Explicit maps between the Dirac, Weyl and Majorana representations

1. Premises and conventions

Units: ħ = c = 1. Metric: g = diag(1, −1, −1, −1). Greek indices run over 0, 1, 2, 3 and are summed when repeated; Latin indices run over 1, 2, 3. Derivatives: ∂_μ = (∂_t, ∇). The signs *, ᵀ and † denote complex conjugation, transposition and Hermitian conjugation.

A digit on γ is a label: γ² is the matrix with μ = 2, and its square is (γ²)². Matrices are written by rows, [[a, b], [c, d]]; in a 4×4 matrix each entry is a 2×2 block. Column vectors are written in round brackets. A number standing for a matrix multiplies the unit matrix.

The Pauli matrices are

σ₁ = [[0, 1], [1, 0]], σ₂ = [[0, −i], [i, 0]], σ₃ = [[1, 0], [0, −1]].

They square to 1, anticommute pairwise and obey σ₁σ₂ = iσ₃ and its cyclic permutations. σ₁ and σ₃ are real; σ₂ is imaginary.

Premise 1. A four-component spinor ψ of mass m > 0 and charge q, in a real four-potential A_μ in flat spacetime, obeys

(iγ^μ ∂_μ − qγ^μ A_μ − m)ψ = 0. (1)

"Free" means A_μ = 0.

Premise 2. The γ^μ are constant 4×4 matrices with

γ^μ γ^ν + γ^ν γ^μ = 2g^μν, (γ⁰)† = γ⁰, (γ^k)† = −γ^k. (2)

A set that obeys (2) is called a representation.

Premise 3. A proper orthochronous Lorentz transformation acts on the spinor index by Ω = exp(ω_μν [γ^μ, γ^ν]/8), with ω_μν real and antisymmetric.

In any representation define

β = γ⁰, α_k = γ⁰γ^k, γ⁵ = iγ⁰γ¹γ²γ³, Σ_k = γ⁵α_k. (3)

γ⁵ is the chirality and Σ/2 the spin. The boost of rapidity η along the unit vector n is Ω = exp(η α·n/2).

Consequences of (2):

• α_k† = −γ^k γ⁰ = α_k, βα_k = −α_k β and α_j α_k = −γ^j γ^k. So β, α₁, α₂, α₃ are Hermitian, square to 1 and anticommute pairwise.

• Each γ^μ anticommutes with three factors of γ⁵ and commutes with the fourth. So γ⁵ anticommutes with every γ^μ and commutes with every α_k.

• Reversing four anticommuting factors takes six exchanges and leaves the sign unchanged. So (γ⁵)† = (−i)(−1)³γ³γ²γ¹γ⁰ = γ⁵, and (γ⁵)² = −(γ⁰γ¹γ²γ³)(γ³γ²γ¹γ⁰) = −(−1)³ = 1.

Multiplying the free equation by γ⁰ gives its Hamiltonian form,

i∂_t ψ = Hψ, H = −iα·∇ + mβ. (4)

The starting point is the Dirac representation, in which γ⁰ is diagonal:

γ⁰ = [[1, 0], [0, −1]], γ^k = [[0, σ_k], [−σ_k, 0]]. (5)

Block multiplication confirms (2). With γ⁵ = −iα₁α₂α₃ and σ₁σ₂σ₃ = i it also gives

α_k = [[0, σ_k], [σ_k, 0]], γ⁵ = [[0, 1], [1, 0]], Σ_k = [[σ_k, 0], [0, σ_k]]. (6)

Two other representations are sought: a Weyl representation (label W), with γ⁵ diagonal, and a Majorana representation (label M), with all four γ^μ purely imaginary. From section 4 on, a matrix without a label is the one in (5) or (6).

2. Change of representation

Let U be a constant unitary matrix, and set

γ′^μ = Uγ^μ U†, ψ′ = Uψ. (7)

Since U†U = 1, sums, products and Hermitian conjugates are carried along by this map. So the γ′^μ obey (2), and the matrices (3) and Ω transform by the same rule. Multiplying (1) by U and inserting U†U before ψ shows that ψ′ solves (1) with the primed matrices. For any matrix Z built from sums and products of the γ^μ,

ψ′†Z′ψ′ = ψ†U†UZU†Uψ = ψ†Zψ. (8)

The density ψ†ψ, the current ψ†αψ, the scalar ψ†γ⁰ψ and the expectation values of spin and chirality are thus the same in both representations.

Every change of representation has the form (7). Pauli's fundamental theorem states that two sets of complex 4×4 matrices with the anticommutators (2) are related by γ′^μ = Tγ^μ T⁻¹, and that a matrix commuting with all four γ^μ is a multiple of 1. Take the Hermitian conjugate of this relation. Both sets have the same Hermiticity signs, so

γ′^μ = (T†)⁻¹γ^μ T†.

Equating the two expressions shows that T†T commutes with every γ^μ. Hence T†T = κ, a number, and κ > 0 because T is invertible. Then U = T/√κ is unitary and gives the same map.

If U₁ and U₂ give the same map, U₂†U₁ commutes with every γ^μ and is a multiple of 1 of unit modulus. So the two sets of matrices fix U up to an overall phase.

3. Lemma: exchanging two anticommuting matrices

Let F and G be Hermitian, with F² = G² = 1 and FG = −GF.

(a) Rotation. Put J = GF. Then J† = FG = −J and J² = GFGF = −1. Define

R = (1 + GF)/√2 = exp(πJ/4). (9)

The second form follows from exp(θJ) = cos θ + J sin θ. R is unitary, since R†R = (1 − J)(1 + J)/2 = 1, and R² = (1 + 2J − 1)/2 = J.

If a matrix Z anticommutes with J, then ZR† = RZ, so RZR† = R²Z = JZ. Both F and G anticommute with J. A matrix that anticommutes with both F and G commutes with J, and so with R. Therefore

RFR† = GFF = G, RGR† = GFG = −F,
RZR† = Z if Z anticommutes with F and G. (10)

(b) Reflection. Define

S = (F + G)/√2. (11)

S is Hermitian, and S² = (2 + FG + GF)/2 = 1. So S is unitary and is its own inverse. Next, SF = (1 + GF)/√2 = GS. A matrix that anticommutes with F and G anticommutes with S. Therefore

SFS = G, SGS = F,
SZS = −Z if Z anticommutes with F and G. (12)

4. From Dirac to Weyl

In (5) γ⁰ is diagonal. The pair γ⁰, γ⁵ meets the conditions of the lemma, so a rotation turns γ⁵ into a diagonal matrix. Take F = γ⁰ and G = γ⁵. From (5) and (6), γ⁵γ⁰ = [[0, −1], [1, 0]], and

U_W = (1 + γ⁵γ⁰)/√2 = (1/√2) [[1, −1], [1, 1]]. (13)

U_W is real and orthogonal. Each γ^k anticommutes with γ⁰ and γ⁵, so (10) gives

γ⁰_W = γ⁵ = [[0, 1], [1, 0]],
γ^k_W = γ^k = [[0, σ_k], [−σ_k, 0]],
γ⁵_W = −γ⁰ = [[−1, 0], [0, 1]]. (14)

From the definitions (3),

(α_k)_W = [[−σ_k, 0], [0, σ_k]], (Σ_k)_W = [[σ_k, 0], [0, σ_k]]. (15)

Write the spinor of the Dirac representation as ψ_D = (φ, χ), with two-component φ and χ. Then

ψ_W = U_W ψ_D = (ψ_L, ψ_R),
ψ_L = (φ − χ)/√2, ψ_R = (φ + χ)/√2. (16)

The inverse is φ = (ψ_R + ψ_L)/√2, χ = (ψ_R − ψ_L)/√2. By (14), the projector (1 − γ⁵_W)/2 keeps the upper, left-handed block ψ_L. The projector (1 + γ⁵_W)/2 keeps the lower, right-handed block ψ_R.

Insert (14) and (15) into (4):

i(∂_t − σ·∇)ψ_L = mψ_R,
i(∂_t + σ·∇)ψ_R = mψ_L. (17)

The mass couples the two blocks, and the equations separate as m → 0.

Each commutator [γ^μ, γ^ν] is a sum of products of two gamma matrices and commutes with γ⁵. So Ω_W is block diagonal: ψ_L and ψ_R transform separately under the Lorentz transformations of premise 3.

5. From Dirac to Majorana

Write (4) as

∂_t ψ = −α·∇ψ − imβψ. (18)

The coefficients are real if the three α_k are real and β is imaginary. In that case γ⁰ = β and γ^k = βα_k are all imaginary.

In the Dirac representation α₁, α₃ and β are real, and α₂ is imaginary. So β and α₂ have to be exchanged. Take the reflection (11) with F = β and G = α₂ = γ⁰γ²:

U_M = (β + α₂)/√2 = γ⁰(1 + γ²)/√2 = (1/√2) [[1, σ₂], [σ₂, −1]]. (19)

By the lemma U_M = U_M† = U_M⁻¹, so the same matrix maps back. Both α₁ and α₃ anticommute with β and α₂, and (12) gives

β_M = α₂, (α₁)_M = −α₁, (α₂)_M = β, (α₃)_M = −α₃. (20)

Now form γ^k_M = β_M (α_k)_M, using σ₂σ₁ = −iσ₃ and σ₂σ₃ = iσ₁:

γ⁰_M = α₂ = [[0, σ₂], [σ₂, 0]],
γ¹_M = −α₂α₁ = [[iσ₃, 0], [0, iσ₃]],
γ²_M = α₂β = [[0, −σ₂], [σ₂, 0]],
γ³_M = −α₂α₃ = [[−iσ₁, 0], [0, −iσ₁]]. (21)

The blocks σ₂, iσ₃ and iσ₁ are imaginary, so

(γ^μ_M)* = −γ^μ_M. (22)

For the chirality, move γ⁵ to the right. It anticommutes with β and commutes with α₂:

γ⁵_M = (β + α₂)(−β + α₂)γ⁵/2 = βα₂γ⁵ = [[σ₂, 0], [0, −σ₂]]. (23)

The spinor is

ψ_M = U_M ψ_D = (φ + σ₂χ, σ₂φ − χ)/√2. (24)

By (22) the matrices Γ^μ = iγ^μ_M are real. The free equation becomes

(Γ^μ ∂_μ − m)ψ_M = 0, (25)

with real coefficients. In components, ψ_M = (ψ₁, ψ₂, ψ₃, ψ₄), equations (18) and (20) give

∂_t ψ₁ = ∂_x ψ₄ − ∂_y ψ₁ + ∂_z ψ₃ − mψ₄,
∂_t ψ₂ = ∂_x ψ₃ − ∂_y ψ₂ − ∂_z ψ₄ + mψ₃,
∂_t ψ₃ = ∂_x ψ₂ + ∂_y ψ₃ + ∂_z ψ₁ − mψ₂,
∂_t ψ₄ = ∂_x ψ₁ + ∂_y ψ₄ − ∂_z ψ₂ + mψ₁. (26)

So the real and imaginary parts of a free solution are each free solutions. A product of two imaginary matrices is real, so Ω_M is real, and a real spinor stays real under the transformations of premise 3.

With a potential, (1) reads

(Γ^μ ∂_μ + iqΓ^μ A_μ − m)ψ_M = 0. (27)

Put ψ_M = X + iY, with X and Y real, and separate the two parts:

(Γ^μ ∂_μ − m)X = qΓ^μ A_μ Y,
(Γ^μ ∂_μ − m)Y = −qΓ^μ A_μ X. (28)

The charge couples X and Y, as the mass couples ψ_L and ψ_R in (17).

6. From Weyl to Majorana

Go back to the Dirac representation with U_W†, then apply U_M. Thus ψ_M = Vψ_W, with

V = U_M U_W† = (1/2) [[1 − σ₂, 1 + σ₂], [1 + σ₂, σ₂ − 1]]. (29)

V is unitary as a product of unitary matrices, and Hermitian by inspection. Hence V² = 1 and ψ_W = Vψ_M. Equations (13), (19) and (29) give all six maps among the three representations.

The three defining properties exclude one another:

• Diagonal matrices commute, whereas γ⁰ and γ⁵ anticommute and are invertible. They cannot both be diagonal.

• If all γ^μ are imaginary, γ⁵ is imaginary too, being i times a product of four imaginary matrices. A Hermitian imaginary matrix has zero diagonal. Since γ⁰ and γ⁵ are Hermitian and nonzero, neither can then be diagonal.

7. Charge conjugation in the three representations

The complex conjugate of (27) is the same equation with q replaced by −q. Define the charge-conjugate spinor by

(ψ^c)_M = (ψ_M)*. (30)

In a general representation write ψ^c = Kψ*. Under (7), ψ* = Uᵀψ′*, so

(ψ′)^c = UKψ* = UKUᵀψ′*, that is, K′ = UKUᵀ. (31)

Thus K transforms with Uᵀ where the gamma matrices transform with U†.

Start from K_M = 1. The matrix β is symmetric and α₂ is antisymmetric, so U_Mᵀ = (β − α₂)/√2. Then

K_D = U_M U_Mᵀ = (β + α₂)(β − α₂)/2 = −βα₂ = −γ². (32)

U_W is real and commutes with γ², so K_W = U_W K_D U_Wᵀ = −γ² as well.

The phase of K is a convention, tied to the free phase of section 2. Replacing U_M by e^(iδ)U_M while keeping (30) multiplies K_D by e^(−2iδ); the choice δ = π/4 gives K_D = iγ². Here δ = 0.

In Weyl components,

(ψ^c)_W = (−σ₂ψ_R*, σ₂ψ_L*). (33)

A real ψ_M has ψ^c = ψ. By (33) this means ψ_R = σ₂ψ_L*; the condition on the other block then follows from σ₂σ₂* = −1. The first equation of (17) becomes

i(∂_t − σ·∇)ψ_L = mσ₂ψ_L*. (34)

Four real Majorana components are thus equivalent to the two complex components of ψ_L.

8. Helicity spinors

Take a free plane wave of positive energy E and momentum p > 0 along the unit vector n:

ψ = u e^(−iΦ), Φ = Et − p n·r, E² = p² + m².

Its speed is v = p/E. Let ξ be a two-spinor with

σ·n ξ = λξ, ξ†ξ = 1, λ = ±1.

The helicity, the eigenvalue of Σ·n/2, is λ/2. Abbreviate

a = √(E + m), b = √(E − m),

so that ab = p, a² + b² = 2E and a² − b² = 2m.

Dirac representation. For u = (φ, χ), equation (4) gives

(E − m)φ = p σ·n χ, (E + m)χ = p σ·n φ.

Choose φ = aξ. The second equation gives χ = λpξ/a = λbξ. The first then reads b²a = pb, which holds. So

u_D = (aξ, λbξ), u†u = 2E, u†γ⁰u = 2m. (35)

By (6), Σ·n u_D = λu_D. By section 2, the helicity and both bilinears carry over to the other representations.

Weyl representation. Apply (16). The coefficients of ξ are (a − λb)/√2 and (a + λb)/√2. Both are positive, since a > b. Their squares are (a² + b² ∓ 2λab)/2 = E ∓ λp. So

u_W = (√(E − λp) ξ, √(E + λp) ξ). (36)

The boost gives the same result. At rest (36) is √m (ξ, ξ). By (15), exp(η α·n/2) multiplies the upper block by e^(−λη/2) and the lower by e^(λη/2). With E = m cosh η and p = m sinh η, m e^(∓λη) = E ∓ λp, which reproduces (36).

Define the chiral weights P_L and P_R as the expectation values of (1 − γ⁵)/2 and (1 + γ⁵)/2. They are the squared norms of the blocks of (36), divided by 2E:

P_L = (1 − λv)/2, P_R = (1 + λv)/2, ⟨γ⁵⟩ = P_R − P_L = λv. (37)

In the Dirac representation, u†γ⁵u = 2λab = 2λp gives the same ⟨γ⁵⟩, as (8) requires. For λ = +1, the identity E − p = m²/(E + p) gives

P_L = m²/[2E(E + p)], P_L(1 − P_L) = m²/(4E²). (38)

So P_L tends to zero as m²/(4E²) when m/E → 0, and in that limit the helicity state becomes a state of definite chirality.

Equations (37) and (38) give the approach to this limit, plotted against p/m for λ = +1. Both chiral weights tend to 1/2 at low momentum; as p grows beyond m, P_R approaches 1 and P_L falls onto m²/(4E²). The weight b²/(2E) of the lower Dirac block in (35) instead rises from zero to 1/2, so a slow state lies mostly in one block in the Dirac representation, and a fast state in the Weyl representation.

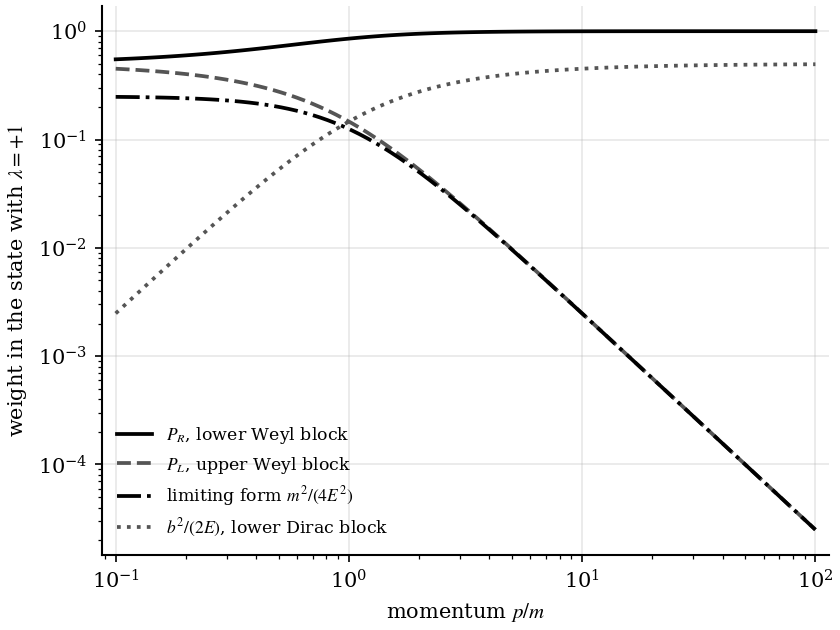

Majorana representation. Apply (24):

u_M = (aξ + λbσ₂ξ, aσ₂ξ − λbξ)/√2. (39)

Now take n along z and λ = +1. Then ξ = (1, 0) and σ₂ξ = (0, i), and the three forms of the same state are

u_D = (a, 0, b, 0),
u_W = (√(E − p), 0, √(E + p), 0),
u_M = (a, ib, −b, ia)/√2. (40)

Here u_Mᵀu_M = (a² − b² + b² − a²)/2 = 0. A nonzero real vector times a phase has uᵀu ≠ 0, so no choice of phase makes u_M real. The real solutions are the two parts of the whole wave, u_M e^(−iΦ) = X + iY, with Φ = Et − pz:

X = (a cos Φ, b sin Φ, −b cos Φ, a sin Φ)/√2,
Y = (−a sin Φ, b cos Φ, b sin Φ, a cos Φ)/√2. (41)

Insert X into (26). The first and fourth equations reduce to (E − m)a = pb, the second and third to (E + m)b = pa. Both relations hold because p = ab. Y is X with Φ advanced by π/2, so it is a solution too. Each part carries half the density: XᵀX = YᵀY = E.

9. Numerical illustration: a storage-ring electron

Take an electron of total energy E = 1 GeV and helicity +1/2. Model it at one point of the ring as a free plane wave, with z along the tangent to the orbit, so that (40) applies. With m = 0.510999 MeV,

E/m = 1957.0, m/E = 5.110 × 10⁻⁴, 1 − v = 1.306 × 10⁻⁷.

Normalise to unit length, û = u/√(2E). Equation (40) gives

Dirac: û_D = (0.70728742, 0, 0.70692609, 0),

Weyl: û_W = (2.555 × 10⁻⁴, 0, 0.99999997, 0),

Majorana: û_M = (0.500128, 0.499872 i, −0.499872, 0.500128 i).

The Weyl entries are the difference and the sum of the two Dirac entries, divided by √2. The moduli of the Majorana entries are the Dirac entries divided by √2.

The lower block has the weight (1 − m/E)/2 = 0.499745 in the Dirac representation and the weight P_R = 0.99999993 in the Weyl representation. These are expectation values of different projectors, (1 − γ⁰)/2 and (1 + γ⁵)/2.

A given observable has the same value in all three columns, each taken with its own matrices (5) and (6), (14), or (21) and (23). The scalar is

û†γ⁰û = m/E = 5.110 × 10⁻⁴,

and the left-handed weight of this positive-helicity electron is

P_L = û†(1 − γ⁵)û/2 = m²/[2E(E + p)] = 6.53 × 10⁻⁸.